Gas-ratio window for selective chromium oxide passivation: a four-state model

STATEMENT

A chromium–iron alloy stands in moist hydrogen with the pressure ratio r = pH₂O/pH₂. Chromium oxidises while iron stays metallic if

aCr^(−2/3) exp(GCr/RT) < r < aFe^(−3/4) exp(GFe/RT).   (1)

Here aCr and aFe are the activities in the alloy, referred to the pure solid metals. GCr and GFe are the standard reaction Gibbs energies per mole of H₂O for

(2/3) Cr + H₂O → (1/3) Cr₂O₃ + H₂,
(3/4) Fe + H₂O → (1/4) Fe₃O₄ + H₂.

Premises: the gas is ideal, and both gases have the same standard pressure. The oxides are pure, separate phases of unit activity. The temperature lies below the wüstite range, and Cr₂O₃ and Fe₃O₄ are the oxides admitted. Interface energies are set to zero. The statement concerns equilibrium, not the rate of oxidation.

THE MODEL

A model tube wall at 500 °C is an ideal binary alloy with an assumed chromium mole fraction x = 0.2. The activities are then aCr = x and aFe = 1 − x. The assumed reaction energies are GCr = −100 kJ/mol and GFe = −10 kJ/mol. All numerical results below belong to this model.

The wall carries two patches. One is either bare or covered with Cr₂O₃, the other either bare or covered with Fe₃O₄. Forming either oxide patch consumes the same small amount q of H₂O. Alloy and gas are reservoirs so large that x and r stay fixed. The model therefore has four states, whose Gibbs energies divided by q are

both bare: 0
Cr₂O₃ alone: gCr
Fe₃O₄ alone: gFe
both oxides: gCr + gFe

with

gCr = GCr − RT ln r − (2/3) RT ln x,   (2)
gFe = GFe − RT ln r − (3/4) RT ln(1 − x).   (3)

SOLUTION WITH NUMBERS

The state with Cr₂O₃ alone is the unique minimum exactly when gCr < 0 < gFe. Comparison with the bare state requires gCr < 0, and comparison with the state of both oxides requires gFe > 0. Together these two conditions also place it below the state with Fe₃O₄ alone.

Energies at three chosen ratios, in kJ/mol:

r = 10⁻⁸: gCr = 25.3, gFe = 109; lowest state: both bare.
r = 0.001: gCr = −48.7, gFe = 35.5; lowest state: Cr₂O₃ alone.
r = 1: gCr = −93.1, gFe = −8.92; lowest state: both oxides.

PROOF

Let the alloy contain nCr and nFe moles, and let ξ and η be the moles of H₂O consumed by the chromium and iron reactions. The remaining metal amounts are

NCr = nCr − 2ξ/3,   NFe = nFe − 3η/4.

With N = NCr + NFe, the Gibbs energy is, apart from a constant,

G = ξ GCr + η GFe − (ξ + η) RT ln r + RT [NCr ln(NCr/N) + NFe ln(NFe/N)].

The first two terms collect the standard energies. The third arises because each mole of H₂O consumed is replaced by one mole of H₂ at fixed partial pressures. The bracket is the ideal mixing term. Its derivative with respect to NCr is ln(NCr/N), since the remaining contributions cancel; the same holds for iron. The chain rule supplies the factors −2/3 and −3/4, so at ξ = η = 0

∂G/∂ξ = gCr,   ∂G/∂η = gFe.

For reservoirs much larger than q, the change of G per mole of H₂O tends to these derivatives, which gives the four energies above.

Setting gCr = 0 and gFe = 0 gives the two switching ratios in closed form:

r₁ = x^(−2/3) exp(GCr/RT),
r₂ = (1 − x)^(−3/4) exp(GFe/RT).

Both energies fall as r rises. Hence gCr < 0 means r > r₁, and gFe > 0 means r < r₂.

COMPARISON WITH THE GENERAL STATEMENT

For a non-ideal alloy the chemical potentials are μᵢ = μᵢ° + RT ln aᵢ. This replaces ln x by ln aCr in (2) and ln(1 − x) by ln aFe in (3). The same two sign conditions then give (1). The model is the case aCr = x, aFe = 1 − x, and its window agrees with (1) without approximation:

Lower limit: zero of gCr at r = 5.13 × 10⁻⁷; formula (1) gives 5.13 × 10⁻⁷.
Upper limit: zero of gFe at r = 0.250; formula (1) gives 0.250.

The window spans 5.7 decades in r. In general it is open if

GFe − GCr > RT [(3/4) ln aFe − (2/3) ln aCr].

CONSEQUENCE FOR CHROMIUM DEPLETION

Solving r > r₁ for the chromium fraction gives

x > x₁ = [exp(GCr/RT)/r]^(3/2).

At r = 0.001 the model gives x₁ = 2.32 × 10⁻⁶. This ratio also lies below exp(GFe/RT) = 0.211, and r₂ exceeds that value for every 0 < x < 1. At this ratio, therefore, Cr₂O₃ alone is the lowest state for every chromium fraction between x₁ and 1.

The plot below shows both switching ratios against the chromium fraction x at 500 °C, with GCr = −100 kJ/mol and GFe = −10 kJ/mol held fixed; Cr₂O₃ alone is the lowest state between the two curves. Chromium depletion raises the lower limit r₁ and narrows the window, while r₂ hardly changes at small x. The horizontal line at r = 0.001 meets r₁ at x₁ and stays inside the window for all larger fractions shown.

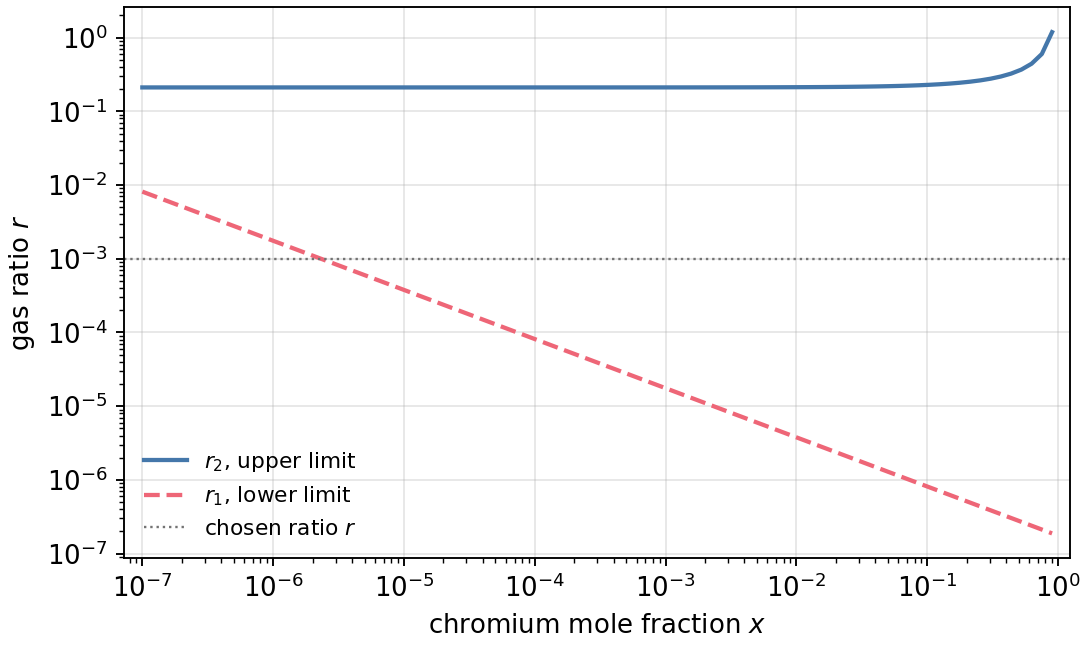

